# Vapour pressure of a ligand-scrambled gallium alkyl liquid

Dear colleague,

If methyl and ethyl groups exchange at random among the gallium atoms of an ideal liquid, the cube root of the total vapour pressure is linear in the methyl fraction, provided that each ligand swap changes the pure-species pressure by the same factor. The pressure then lies on or below the Raoult line of the unscrambled mixture. Below I derive this law, its limits and the places where one limit hands over to the next.

## Premises and the law

Let a molecule carry $n$ equivalent ligands of kind A or B. In our case A is methyl, B is ethyl and $n=3$. The premises are these.

1. Exchange conserves molecules and ligands and fills the ligand sites at random. A fraction $x$ of all ligands in the liquid is A.
2. Liquid and vapour are ideal, and each species evaporates without changing its formula. Its partial pressure is its liquid mole fraction times its pure vapour pressure.
3. The logarithm of the pure pressure is linear in the number $k$ of A ligands: $P_k=P_A^{k/n}P_B^{(n-k)/n}$.
4. So little liquid evaporates that $x$ stays fixed. The section on withdrawal gives the first correction to this premise.

Random filling gives binomial mole fractions, so

$$P=\sum_{k=0}^{n}\binom nk x^k(1-x)^{n-k}P_A^{k/n}P_B^{(n-k)/n}
=\left[xP_A^{1/n}+(1-x)P_B^{1/n}\right]^n .$$

Before exchange, the same ligands sit in a mole fraction $x$ of pure-A molecules and $1-x$ of pure-B molecules. That mixture has the Raoult pressure $P_R=xP_A+(1-x)P_B$. Since $t^n$ is convex for $t\ge0$ and $n\ge1$, Jensen's inequality gives $P\le P_R$. For $n>1$, equality requires $x=0$, $x=1$ or $P_A=P_B$.

The vapour is random too. Dividing each term of the sum by $P$ leaves a binomial distribution with the ligand fraction

$$y=\frac{xP_A^{1/n}}{xP_A^{1/n}+(1-x)P_B^{1/n}} .$$

## Dimensional analysis

The pressures $P$, $P_A$ and $P_B$ share one dimension, while $x$ and $n$ have none. Hence $P/P_B$ is a function of $x$, $n$ and $r=P_A/P_B$. I call the more volatile end member A, so that $r>1$. With $s=r^{1/n}$ the law becomes

$$\frac{P}{P_B}=(1+\kappa)^n,\qquad \kappa=x(s-1).$$

At given $n$, composition and volatility contrast thus act through the single group $\kappa$, which runs from 0 to $s-1$.

The contrast also has an energy scale. With $L=\ln r$, replacing one B ligand by A lowers the standard free energy of vaporisation by $RTL/n$. The ratio $L/n=\ln s$ is this energy in units of $RT$.

For numbers I use a model liquid of methyl and ethyl gallium alkyls at 293 K, with assumed pure pressures $P_A=$ 20 kPa and $P_B=$ 0.5 kPa. All numbers below belong to this model. It has $r=$ 40, $s=$ 3.42, $L=$ 3.69 and a free-energy step of 3.00 kJ/mol per ligand.

## Composition: from few A ligands to few B ligands

**Small $\kappa$.** The binomial expansion gives

$$\frac P{P_B}=1+n\kappa+\frac{n(n-1)}2\kappa^2+\cdots .$$

The quadratic term is $(n-1)\kappa/2$ times the linear one, so the linear regime requires $(n-1)\kappa/2\ll1$. At $x=$ 0.05 the model gives 0.681 kPa to first order, 0.703 kPa to second order and 0.704 kPa from the full law.

The initial slope of $P/P_B$ is $n(s-1)$, against $r-1$ for Raoult's line. For $n=3$ their ratio is $3/(s^2+s+1)$, which is 0.186 in the model. Traces of methyl in the ethyl compound therefore raise the pressure less after scrambling than before it.

**Large $\kappa$.** Taking out $\kappa^n$ gives

$$\frac P{P_B}=\kappa^n\left(1+\frac n\kappa+\cdots\right).$$

The plateau $P_B$ and the power law $P_B\kappa^n$ intersect at $\kappa=1$, that is at

$$x_1=\frac1{s-1},\qquad P(x_1)=2^nP_B .$$

The local exponent $d\ln P/d\ln x=n\kappa/(1+\kappa)$ equals $n/2$ there. Since $x\le1$, this crossover lies within the composition range if $s\ge2$, or $r\ge2^n$. For three ligands the threshold is $r=8$. The model lies above it, with $x_1=$ 0.413.

The vapour has a crossover of its own. Its ligands are half A when $xs=1-x$, so $x_{1/2}=1/(1+s)$, which is 0.226 in the model.

**Few B ligands.** With $v=1-x$ small,

$$\frac P{P_A}=\left[1-v\left(1-\frac1s\right)\right]^n
=1-nv\left(1-\frac1s\right)+\frac{n(n-1)}2v^2\left(1-\frac1s\right)^2-\cdots .$$

Raoult's line falls with slope $1-1/r$ in $v$. For $n=3$ the scrambled slope is larger by the factor $3s^2/(s^2+s+1)$, which tends to 3 at large contrast and is 2.18 in the model. The limit 3 is a count: one ethyl-only molecule, once scrambled into a large excess of methyl compound, turns two methyl-only molecules into mixed ones and becomes mixed itself. Three mixed molecules then stand in place of one ethyl-only molecule, and to first order the methyl-only fraction is $1-3v$ instead of $1-v$.

## Contrast: from similar to very different volatilities

**Small $L$.** Write $\ln(P/P_B)=n\ln(1-x+xe^{L/n})$ and expand in $L$:

$$\ln\frac P{P_B}=xL+\frac{x(1-x)}{2n}L^2+\frac{x(1-x)(1-2x)}{6n^2}L^3+\cdots .$$

Raoult's line has the same expansion with $n=1$. Subtraction and exponentiation give

$$\frac P{P_R}=1-\frac12\left(1-\frac1n\right)x(1-x)L^2+O(L^3).$$

The effect of scrambling is thus of second order in the contrast. The logarithm is singular where $e^{L/n}=-(1-x)/x$. These points have imaginary part $\pm\pi$ or an odd multiple of it in $L/n$, so the series converges for $|L|/n<\pi$. The model has $L/n=$ 1.23 and meets this condition. At $x=$ 0.5 the terms through $L^3$ give 5.57 kPa, and the full law gives 5.40 kPa.

**Large $L$ at fixed $x>0$.** Now $s\gg1$, and

$$P=x^nP_A\left[1+\frac{n(1-x)}{xs}+O(s^{-2})\right].$$

The leading term is the pressure of the molecules whose $n$ ligands are all A. For $n\ge2$ the ratio to Raoult's value becomes

$$\frac P{P_R}=x^{n-1}\left[1+\frac{n(1-x)}{xs}+O(s^{-2})\right].$$

The correction is small if $xs\gg n(1-x)$, so the regime starts at a composition that shrinks as $r^{-1/n}$. At $x=$ 0.8 the model gives 10.2 kPa from the leading term, 12.5 kPa with the correction and 12.7 kPa from the full law.

For $0<x<1$ the leading small-contrast and large-contrast forms of $\ln(P/P_B)$, $xL$ and $L+n\ln x$, meet at $L=-n\ln x/(1-x)$, where the free-energy step per ligand is $-RT\ln x/(1-x)$.

## Ligand number: from Raoult to the geometric mean

At $n=1$ there is nothing to scramble, and $P=P_R$. The first step away from this limit has a closed form. For $n=2$,

$$P_R-P=x(1-x)\left(\sqrt{P_A}-\sqrt{P_B}\right)^2 .$$

More ligands at fixed $P_A$, $P_B$ and $x$ cannot raise the pressure. For $m>n$ the function $t^{m/n}$ is convex, so

$$\left[xP_A^{1/m}+(1-x)P_B^{1/m}\right]^{m/n}\le xP_A^{1/n}+(1-x)P_B^{1/n},$$

and the $n$th power of both sides proves the statement. At large $n$ the expansion in $L$ becomes one in $1/n$:

$$P=P_A^xP_B^{1-x}\exp\left[\frac{x(1-x)L^2}{2n}+O(n^{-2})\right].$$

The limit is the geometric mean, which also bounds $P$ from below by the inequality of weighted arithmetic and geometric means. Hence

$$P_A^xP_B^{1-x}\le P\le xP_A+(1-x)P_B .$$

For large $L$ there are two crossovers in $n$. The logarithm of $P/P_B$ approaches $xL$ once $n\gg L$, because its relative correction is $(1-x)L/(2n)$. The pressure itself approaches the geometric mean once $n\gg x(1-x)L^2/2$, where the exponent above becomes small.

## Where scrambling matters most

There are two answers for $n=3$, one for the absolute loss of pressure and one for the relative loss.

**Absolute loss.** Setting the derivative of $P_R-P$ to zero gives $r-1=3(s-1)(1+\kappa)^2$. With $g=\sqrt{(s^2+s+1)/3}$ the maximum lies at

$$x_m=\frac{g-1}{s-1},\qquad (P_R-P)_{\max}=P_B(g-1)^2(2g+1).$$

For $s\to1$ the position tends to $1/2$. For large $s$,

$$x_m=\frac1{\sqrt3}\left[1+\frac{3/2-\sqrt3}{s}+\cdots\right],\qquad
(P_R-P)_{\max}=\frac{2P_A}{3\sqrt3}\left[1-\frac{3(\sqrt3-1)}{2s}+\cdots\right].$$

In the model the largest loss is 4.89 kPa, at $x=$ 0.545.

**Relative loss.** The derivative of $\ln(P/P_R)$ vanishes where $3(s-1)/(1+\kappa)=(r-1)/[1+x(r-1)]$. Solving for $x$ and inserting the result gives

$$x_\rho=\frac{s+2}{2(s^2+s+1)},\qquad
\left(\frac P{P_R}\right)_{\min}=\frac{27s^2(s+1)^2}{4(s^2+s+1)^3}.$$

At small contrast the minimum is $1-L^2/12+\cdots$ near $x=1/2$. At large contrast it is

$$\left(\frac P{P_R}\right)_{\min}=\frac{27}{4s^2}\left(1-\frac1s+\cdots\right),$$

so it falls as $r^{-2/3}$, while its position moves towards $x=0$ as $1/(2s)$.

In the model the smallest ratio is 0.368, at $x=$ 0.168. This composition lies between $1/(r-1)=$ 0.0256, where Raoult's line has doubled from $P_B$, and $x_1$, where the plateau and the power law of the scrambled pressure intersect.

## Numbers across the composition range

The last column is the methyl fraction of the ligands in the vapour.

| $x$ | $P$ (kPa) | $P_R$ (kPa) | $P_A^xP_B^{1-x}$ (kPa) | $y$ |
|---|---|---|---|---|
| 0.05 | 0.704 | 1.48 | 0.601 | 0.153 |
| 0.2 | 1.63 | 4.40 | 1.05 | 0.461 |
| 0.5 | 5.40 | 10.2 | 3.16 | 0.774 |
| 0.8 | 12.7 | 16.1 | 9.56 | 0.932 |
| 0.95 | 18.0 | 19.0 | 16.6 | 0.985 |

At $x=$ 0.5 the two mixed species together make up a fraction $3y(1-y)=$ 0.525 of the vapour molecules.

To set a pressure, invert the law:

$$x=\frac{(P/P_B)^{1/n}-1}{s-1}.$$

A target of 5 kPa needs $x=$ 0.477. Raoult's line would suggest 0.231, and a scrambled liquid of that composition delivers 1.89 kPa.

## Temperature

Let premise 3 hold at every temperature considered, and let the pure vaporisation enthalpies $H_A$ and $H_B$ be constant. With an ideal vapour and the liquid volume neglected, the Clausius–Clapeyron equation gives at fixed $x$

$$H_{\rm app}=-R\frac{d\ln P}{d(1/T)}=yH_A+(1-y)H_B .$$

The weights are vapour fractions. Since $y$ depends on temperature through $s$,

$$\frac{dH_{\rm app}}{dT}=\frac{y(1-y)(H_B-H_A)^2}{nRT^2}\ge0 .$$

When $y$ is near 0 or 1, the plot of $\ln P$ against $1/T$ is straight to leading order, with the slope of one end member. For given $H_A$, $H_B$ and $T$, its curvature is largest at $y=1/2$, the vapour crossover found above.

With assumed enthalpies $H_A=$ 33 kJ/mol and $H_B=$ 43 kJ/mol, the model at $x=$ 0.5 has $H_{\rm app}=$ 35.3 kJ/mol, rising by 8.18 J/(mol K). The unscrambled liquid, whose vapour contains a fraction $xr/[1+x(r-1)]$ of pure-A molecules, has 33.2 kJ/mol. Scrambling raises the apparent enthalpy here because it puts more ethyl into the vapour.

## Withdrawal of vapour

Suppose that a small fraction $\varphi$ of the molecules evaporates and is carried off while exchange keeps the liquid random. Conservation of A ligands gives $\delta x=-(y-x)\varphi$. Multiplying by $d\ln P/dx=n(s-1)/(1+\kappa)$ yields

$$\frac{\delta P}P=-n\,\frac{(s-1)^2}{s}\,y(1-y)\,\varphi+O(\varphi^2).$$

The coefficient of $\varphi$ has its largest magnitude, $n(s-1)^2/(4s)$, at $y=1/2$. It tends to $L^2/(4n)$ at small contrast and grows as $ns/4$ at large contrast. Premise 4 therefore requires $\varphi\ll4s/[n(s-1)^2]$ if it is to hold at every composition.

In the model at $x=$ 0.5, withdrawing 2 % of the molecules lowers the pressure by 1.80 % to first order.

For your data this suggests one plot: $P^{1/3}$ against the methyl fraction of the liquid. Under the four premises the points fall on the straight line between $P_B^{1/3}$ and $P_A^{1/3}$, whereas the unscrambled ideal mixture gives a curve above it.

This comparison of the scrambled and unscrambled liquids is plotted for the model, with $P_A=$ 20 kPa and $P_B=$ 0.5 kPa held fixed. The two lines meet only at the pure end members, and the gap between them is widest on the ethyl-rich side.

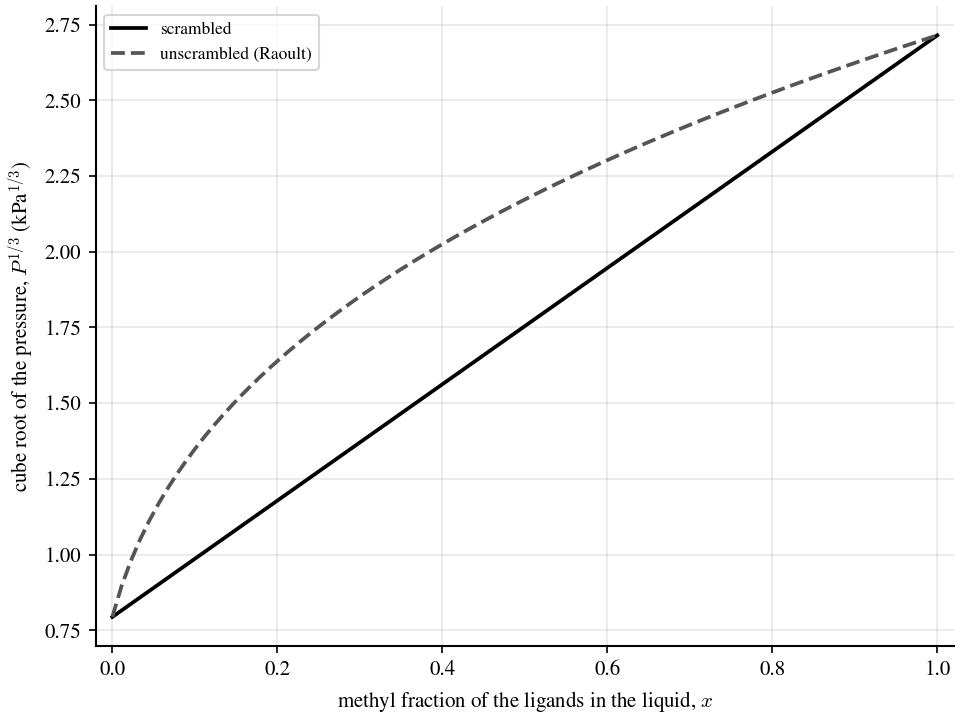

